APEX OF A CONFORMAL FILM IN A V-SHAPED GROOVE

The annotated statement: In a long groove whose two walls each make the angle a with the vertical, a conformal film of normal growth rate R raises the apex at the speed R/sin a. The groove therefore closes upward from the bottom for every taper 0 < a < π/2.

[1] On "a groove whose walls make the angle a"

The groove is uniform along its length, so the problem lies in the cross-section. Take x horizontal and z upward, with the bare apex at x = 0, z = 0. The walls are z = |x| cot a, and the solid fills everything below them. The angle a is measured from the vertical to one wall, so the full opening angle is 2a. The walls are first taken as unlimited in height. A flat floor and a mouth follow in comments 8 and 9.

[2] On "conformal"

The word stands for this premise: the rate R is the same at every exposed point and at every time, and a point of the open groove is covered at time t when its distance D from the bare solid is at most Rt. Write h = Rt, which is the film thickness on a flat surface. Deposited film neither moves nor shrinks.

On a plane wall this premise gives the usual normal growth. There D is the perpendicular distance, its gradient has length 1, and the surface D = Rt advances along its normal at the speed R. At corners the premise adds what "normal growth" leaves open, because a corner has no single normal.

[3] On "the walls move inward"

The distance D has to be found for both walls together. By mirror symmetry take a point (x, z) in the groove with x ≥ 0.

The right wall consists of the points (s sin a, s cos a) with s ≥ 0. Its unit normal into the groove is (−cos a, sin a). The distance from the point to the line that carries this wall is

d₁ = z sin a − x cos a.

The foot of the perpendicular lies at s = x sin a + z cos a. This is positive, so the foot lies on the wall itself and d₁ is the distance to the wall.

The distance to the line that carries the left wall is

d₂ = z sin a + x cos a ≥ d₁.

The left wall is part of its line, so it is no nearer than d₂. The right wall is therefore the nearest solid for x ≥ 0. With both halves combined,

D(x, z) = z sin a − |x| cos a.

[4] On "the apex rises at R/sin a"

The film surface is the set D = Rt. Solved for z, it reads

z = |x| cot a + Rt/sin a.

This is the original V, shifted upward without change of angle. At x = 0 it gives

z_apex = Rt/sin a, dz_apex/dt = R/sin a.

The same result follows level by level. At height z the open half-width is z tan a at the start. The surface equation, solved for x > 0, is x = z tan a − Rt/cos a, so each wall closes in horizontally at R/cos a. The level is shut after the time

t(z) = z tan a · cos a/R = z sin a/R.

This time increases with z, which is the statement that the groove closes from the bottom upward.

[5] On the temptation to add the two wall velocities

The wall velocities are R(−cos a, sin a) and R(cos a, sin a). Their sum is vertical and has the size 2R sin a. That is not the apex velocity. The apex is the intersection of two moving lines, and to stay on both of them its velocity (u, U) must have the normal component R with respect to each:

−u cos a + U sin a = R,
u cos a + U sin a = R.

Addition gives U = R/sin a, and subtraction gives u = 0. The vector sum 2R sin a would have the normal component 2R sin² a on each wall. This equals R when sin² a = 1/2 and at no other taper between 0 and π/2.

The vertical component of one wall velocity, R sin a, fails for the same reason. It describes a point that travels along the normal and so leaves the axis, whereas the apex stays on it.

[6] On the apex staying sharp

The premise of comment 2 also lets film grow from the apex line itself, as a circular arc of radius h. On the axis this arc reaches the height h, while the film from the walls reaches h/sin a, which is higher. Off the axis the same holds: the apex is a point of the bare solid, so its distance from any point of the groove is at least D. Whatever the arc covers at time t, the walls have covered by then. The arc stays buried, and the concave corner remains a corner.

[7] On a speed larger than R, and the balance of deposited material

For 0 < a < π/2 the apex speed exceeds R. No part of the surface receives extra material for this. To see the balance, take the film on the stretch 0 ≤ s ≤ L of each wall, bounded at s = L by the normal to the wall.

The perpendicular from the apex of the film meets the wall at s = z_apex cos a = h cot a. The exposed surface on each side thus has the length L − h cot a, as long as h cot a ≤ L. Each unit of exposed length gains area at the rate R, so the area of film in the cross-section is

A = ∫₀ᵗ 2R (L − Rt′ cot a) dt′ = 2Lh − h² cot a.

The geometry gives the same area without any rate. Each half of the film is a trapezoid of height h with the parallel sides L and L − h cot a, and twice its area is h(2L − h cot a).

The apex runs fast because it is the intersection of two advancing surfaces, and what they lose in exposed length accounts for the term −h² cot a.

[8] On a groove with a flat floor

Let the floor have the width w > 0, and measure z from the floor. The walls then stand at |x| = w/2 + z tan a. For a point on the axis the floor lies at the distance z, and the line that carries either wall lies at

(w/2 + z tan a) cos a = (w/2) cos a + z sin a.

The two distances are equal at

z_f = (w/2) cos a/(1 − sin a).

Below z_f the floor is nearer, and the film on the axis rises at R. Above z_f the wall is nearer. The foot of the perpendicular on the wall lies at s = z cos a − (w/2) sin a, with s measured from the floor corner. It is positive for z > (w/2) tan a, and this holds at z_f and above because z_f = (w/2)(1 + sin a)/cos a. Hence

z = h for h ≤ z_f,
z = [h − (w/2) cos a]/sin a for h ≥ z_f.

The speed on the axis changes at h = z_f from R to R/sin a. The second line is the law of comment 4 for a virtual apex that lies (w/2) cot a below the floor. A floor therefore delays the fast rise and leaves its speed unchanged.

[9] On the mouth, where the straight walls end

Let the gap have the depth H > z_f, with a horizontal top surface on both sides. The half-width at the mouth is

m = w/2 + H tan a.

The apex reaches the mouth level z = H when

h = (w/2) cos a + H sin a = m cos a.

The film needed to shut the gap up to its mouth is thus thinner than half the mouth width, by the factor cos a.

The fast rise goes on above the mouth level. The foot of the perpendicular reaches the upper end of the wall, s = H/cos a, when the point on the axis is at z = H + m tan a. Its distance from the wall is then m/cos a. Beyond this height the top corner is the nearest solid, so that m² + (z − H)² = h² and

z = H + √(h² − m²) for h ≥ m/cos a.

The speed is now Rh/√(h² − m²). At h = m/cos a it equals R/sin a, so the two laws join without a jump in speed. From there it falls toward R.

The film on the top surface stands at H + h. The notch above the filled gap has the depth

δ = h − √(h² − m²).

To bring it down to a chosen δ takes the thickness

h = (m² + δ²)/(2δ),

provided that δ ≤ m(1 − sin a)/cos a, the depth at which the corner law begins. A shut gap and a level surface are two separate goals.

[10] On "closes upward", and why no void is left

The closing order on the axis does not by itself show that every open point keeps its path to the gas. The following argument does.

In the grooves above, every point directly below a point of the bare solid is solid too. Suppose that a point P is covered, so that some solid point Q lies within h of it. Move both down by the same amount. The shifted Q is still solid, and the shifted P is still within h of it. Every point directly below P, if not solid from the start, is therefore covered as well.

So an open point has nothing but open points above it. It is joined to the gas by a straight vertical path until it is covered, and no void can form. This also makes the premise of comment 2 consistent, since growth at R is demanded at no point that is cut off from the gas.

The sign of the taper matters here. Suppose that the walls recede below the mouth, with the half-width m at the mouth and a floor more than m below it. The side walls touch |x| = m at the two top corners and lie farther out everywhere below. At h = m the film shuts the axis at the mouth. Points on the axis just below are still more than m from all solid, so they are open and sealed in. The argument above fails for this shape because empty space lies below the solid corners.

[11] On "every taper"

Take two levels z₁ < z₂ on the axis, both between z_f and H. By comment 8 they close at film thicknesses that differ by

h₂ − h₁ = (z₂ − z₁) sin a.

The difference is positive for every a > 0, so the order from the bottom upward holds however slight the taper. It tends to zero with a. At a = 0 all levels between w/2 and H close together, when the two vertical films meet along a plane. The large speed R/sin a at small a and the small margin in thickness are the same fact.

How much unevenness of the rate does this margin allow? Replace the uniform rate by one that depends on position and lies between R_min and R_max. Let a point be covered after the least travel time ∫ds/R over all paths that lead to it from the bare solid through the open gap. No path is shorter than D, so the time is at least D/R_max. The straight path from the nearest solid point has the length D, so the time is at most D/R_min. Level 1 is therefore certain to close before level 2 if

R_min/R_max > D₁/D₂.

This condition is sufficient. It gives no verdict on two levels whose ratio D₁/D₂ is above R_min/R_max, and close neighbours are of that kind whenever the rate is uneven.

[12] Numerical illustration: silicon nitride in a tapered spacer gap

The gap has walls at a = 5° from the vertical, a floor of width w = 10 nm and a depth H = 100 nm. The nitride enters through its growth rate alone, for which R = 0.02 nm/s is assumed. The times and speeds below are those of this model.

The ratio of apex speed to growth rate is 1/sin a = 11.5. The apex speed is 0.229 nm/s.

The half-width at the mouth is m = 13.75 nm. The filling then runs through these stages:

Floor stage. The film on the axis rises at R up to z_f = 5.46 nm, which takes 273 s.

Fast stage. The apex climbs the remaining 94.5 nm to the mouth level in 412 s. The gap is shut to that level at h = 13.70 nm, after 685 s in all.

End of the fast stage. The top corners take over at h = 13.80 nm, with the apex at z = 101.2 nm.

Levelling. When the film reaches the mouth level on the axis, the notch is as deep as the film is thick, 13.70 nm. To reduce it to 2 nm takes a film of h = 48.3 nm on the top surface.

The plot below shows the height of the film on the axis and on the top surface against the thickness h, for a = 5°, w = 10 nm and H = 100 nm. On the axis a short floor stage is followed by the steep climb to the mouth, and just above the mouth level the curve bends over. From there the vertical distance between the two curves is the notch depth δ, which shrinks ever more slowly and comes down to 2 nm only at the vertical line.

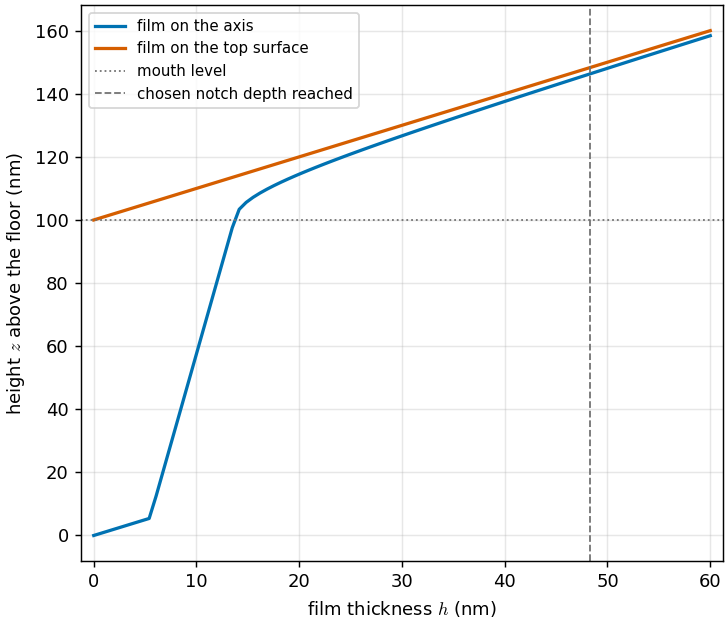

For the order of closing, compare the level z_f with the mouth level. Their distances from the bare solid have the ratio D₁/D₂ = 0.398. By comment 11, the lower level closes first if the smallest growth rate in the gap is more than 0.398 times the largest.